Dear colleague,

The areal bit density of your array, with its hole pitch of 100 nm and its 300 storage layers, follows from the number of holes that fit on unit area once the slits are included. For n rows of holes at hexagonal pitch p between neighbouring slits, N layers and b bits per cell, it is

D = N b n/(p W),   W = (n − 1)(√3/2) p + w,   (1)

where w is the centre-to-centre gap between the two rows that face each other across a slit. As n grows at fixed p and w, the density tends to

D∞ = N b/[(√3/2) p²].   (2)

I derive this first by counting holes in a window and then by measuring the triangles between them. After that I set out what each route assumes and put in numbers.

Geometry and conventions

Look down on the stack, with x along the slits and y across them. The holes stand in straight rows parallel to x, with their centres a distance p apart. The n rows between two slits form a block. Within a block each row is shifted by p/2 against the one before, and a hole is at distance p from its nearest neighbours in an adjacent row. This is what hexagonal pitch means here.

The gap w is measured along y, between the centre lines of the outer rows of adjacent blocks. If the slit has width t, the holes have diameter d < p, and a margin m separates each slit wall from the nearest hole edges, then

w = t + 2(m + d/2).

Each crossing of a hole with a storage layer is one cell, and each cell stores b bits. Select and dummy layers are not counted in N, and every hole carries data. A hole therefore holds N b bits, and

D = N b ρ,   (3)

where ρ is the number of holes per unit area. The area meant is that of the blocks and slits, without staircases or peripheral circuits. Each route has to find ρ.

First derivation: counting in a window

Let h be the distance between adjacent rows in a block. A hole and its nearest neighbour in the next row are separated by p/2 along x and by h along y, so (p/2)² + h² = p² and

h = (√3/2) p.

To go from the first row of one block to the first row of the next, you cross n − 1 gaps of width h and one of width w. The row positions thus repeat with the period W = (n − 1)h + w, and the rows lie at

y = kW + jh,   j = 0, 1, …, n − 1,

with k any integer.

The count needs one fact about points equally spaced by q on a line. An interval of length L that includes one end and excludes the other can be cut into pieces of length q, each holding one point, and a remainder shorter than q, holding at most one. The number of points in the interval therefore differs from L/q by at most 1, wherever the interval begins.

Now lay a rectangular window on the array, with sides Lx > p and Ly > W along the axes, and include its lower and left edges but not the other two. Every row that crosses the window has between Lx/p − 1 and Lx/p + 1 centres inside it, whatever its shift along x. For each fixed j the rows are equally spaced by W, so between Ly/W − 1 and Ly/W + 1 of them cross the window. There are n values of j, and the number C of centres in the window obeys

n (Lx/p − 1)(Ly/W − 1) ≤ C ≤ n (Lx/p + 1)(Ly/W + 1).   (4)

Dividing by n Lx Ly/(pW) gives

(1 − p/Lx)(1 − W/Ly) ≤ [C/(Lx Ly)]/[n/(pW)] ≤ (1 + p/Lx)(1 + W/Ly).   (5)

When both sides of the window grow without bound, the two outer expressions tend to 1. The number of holes per area, C/(Lx Ly), is squeezed to

ρ = n/(pW),

and with (3) this is (1). Since W/n = h + (w − h)/n tends to h at large n, the density tends to N b/(ph), which is (2).

Second derivation: angles and triangles

This route uses neither the window nor the period W. Take several blocks, each with its slit and with the same number of holes in every row. Close each row on itself, keeping the spacing p, and join the far side of the last slit to the first row. The result is a flat surface without edges, a torus, which represents the pattern repeated over the plane.

Call the strip between two adjacent rows a band. Join each hole in the lower row of a band to a partner in the upper row by parallel segments, which cut the band into parallelograms, and cut each parallelogram along a diagonal. Inside a block, choose the segments and diagonals to join nearest neighbours. The surface is now covered, without gaps or overlaps, by triangles whose corners are the hole centres.

Let there be V holes and T triangles, and add up all the corner angles in two ways. Each triangle contributes π, so the sum is πT. The corners that meet at a hole fill a full turn, so the sum is also 2πV. Hence

V = T/2,   (6)

and the area per hole, a = 1/ρ, is twice the mean area of a triangle.

There are two kinds of triangle. Those inside a block have three sides of length p. Their semiperimeter is 3p/2, and Heron's formula gives the area

A₁ = √[(3p/2)(p/2)³] = (√3/4) p².

A triangle that spans a slit has a base p on one row and its apex on the opposite row, at perpendicular distance w. Its area is

A₂ = p w/2,

whatever the shift between the two rows.

Every band holds the same number of triangles, because every row holds the same number of holes. Each block brings n − 1 inner bands and one slit band, so a fraction (n − 1)/n of the triangles have area A₁ and a fraction 1/n have area A₂. By (6),

a = 2[(n − 1)A₁ + A₂]/n = (√3/2) p² + (p/n)[w − (√3/2) p].   (7)

Over the common denominator n this is a = p[(n − 1)(√3/2)p + w]/n. The bracket is the W of (1), so D = N b/a reproduces (1). The last form of (7) splits the area per hole into that of the unbroken hexagonal pattern and a slit term shared among n rows. The slit term vanishes as 1/n, which leaves (2).

What each route assumes

Both routes take straight parallel rows, one pitch p in all of them, and the bit count (3). Both also hold w fixed when n grows.

The first route assumes that the row positions repeat with period W, and it defines the density as the limit for a large window. It makes no use of the shifts along x, so the stagger enters through the value of h alone. For a finite window it supplies the bounds (5). It also tolerates placement errors. If each centre is displaced by at most u, the count lies between the undisplaced counts for windows shrunk and enlarged by u on every side. Replacing Lx and Ly in (4) by Lx − 2u and Ly − 2u on the left, and by Lx + 2u and Ly + 2u on the right, then leads to the same limit.

The second route assumes that the pattern closes into a flat surface without edges, since (6) needs a full turn of angle at every hole. It therefore yields no bound for a finite window. It does not need the blocks to be alike. Suppose K blocks have a mean row number ⟨n⟩ and their K slits a mean gap ⟨w⟩. There are then K(⟨n⟩ − 1) inner bands among K⟨n⟩ bands in all, and the slit triangles have mean area p⟨w⟩/2. The same steps give (7), and so (1), with ⟨n⟩ and ⟨w⟩ in place of n and w.

Numbers for your array

Beside your p and N, I take a model layout with assumed values: b = 3 bits per cell, n = 9 rows, hole diameter d = 70 nm, slit width t = 100 nm and margin m = 40 nm. The densities below belong to this model, and 1 Gbit means 10⁹ bits.

The gap is w = 250 nm. The first route gives h = 86.6 nm, W = 943 nm and D = 85.9 Gbit/mm². The second gives A₁ = 4330 nm², A₂ = 12500 nm² and a = 1.05 × 10⁴ nm², hence again 85.9 Gbit/mm². The limit (2) is 104 Gbit/mm². Take care to enter the centre-to-centre gap in (1): putting the slit width t in place of w would overstate D by 19 percent.

For a direct count, take a window with Lx = 5020 nm and Ly = 15000 nm. Put its lower left corner on a hole in the first row of a block, and let successive rows be shifted by p/2 across the slits too. It contains 7272 centres. This is 1.012 times ρ Lx Ly, inside the bounds 0.918 and 1.084 set by (5).

The cost of the slits is measured by η = D/D∞. Writing W = h(n + ν), with ν = w/h − 1, gives

η = n h/W = n/(n + ν).   (8)

A slit thus takes up the room of ν extra rows, and here ν = 1.89. For w > h, η is below 1 and rises with n:

n = 4:  W = 510 nm,  D = 70.6 Gbit/mm²,  η = 0.679
n = 9:  W = 943 nm,  D = 85.9 Gbit/mm²,  η = 0.827
n = 16:  W = 1549 nm,  D = 93.0 Gbit/mm²,  η = 0.895
n = 32:  W = 2935 nm,  D = 98.1 Gbit/mm²,  η = 0.944

By (8), reaching a target η₀ < 1 requires n ≥ ν η₀/(1 − η₀). For η₀ = 0.9 you need at least 17 rows between slits.

Compared with the limit D∞ = 104 Gbit/mm², the density (1) falls well short when blocks have few rows and closes the gap only slowly as n grows. The figure shows this for the model slit width t = 100 nm and for slits half and twice as wide, with p, N, b, d and m unchanged and n treated as continuous. All three curves approach the same limit, but the wider the slit, the more rows it takes to cross the target line at 0.9 D∞.

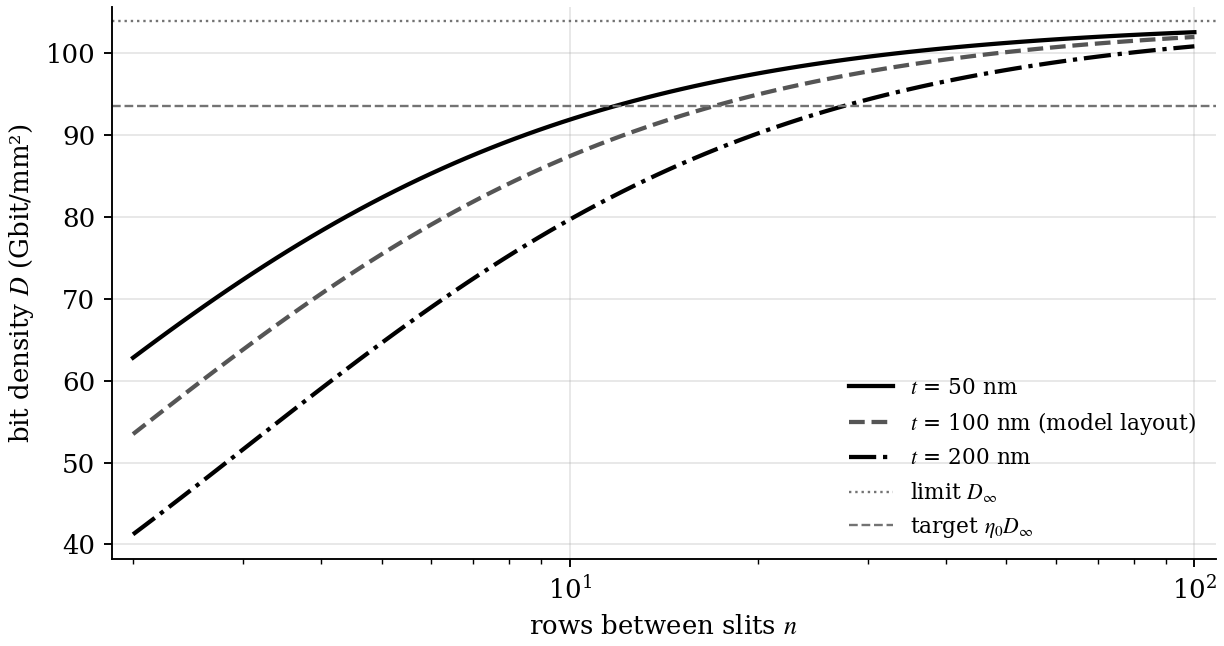

The slits also weaken the gain from a finer pitch. At fixed N, b, n and w, differentiating the logarithm of (1) gives

∂ ln D/∂ ln p = −1 − (n − 1)h/W = −2 + w/W,

which is −1.73 for the model layout, against -2 for D∞. If you reduce the pitch from 100 nm to 90 nm and keep w, the density rises by 20 percent, less than the 23 percent by which D∞ rises.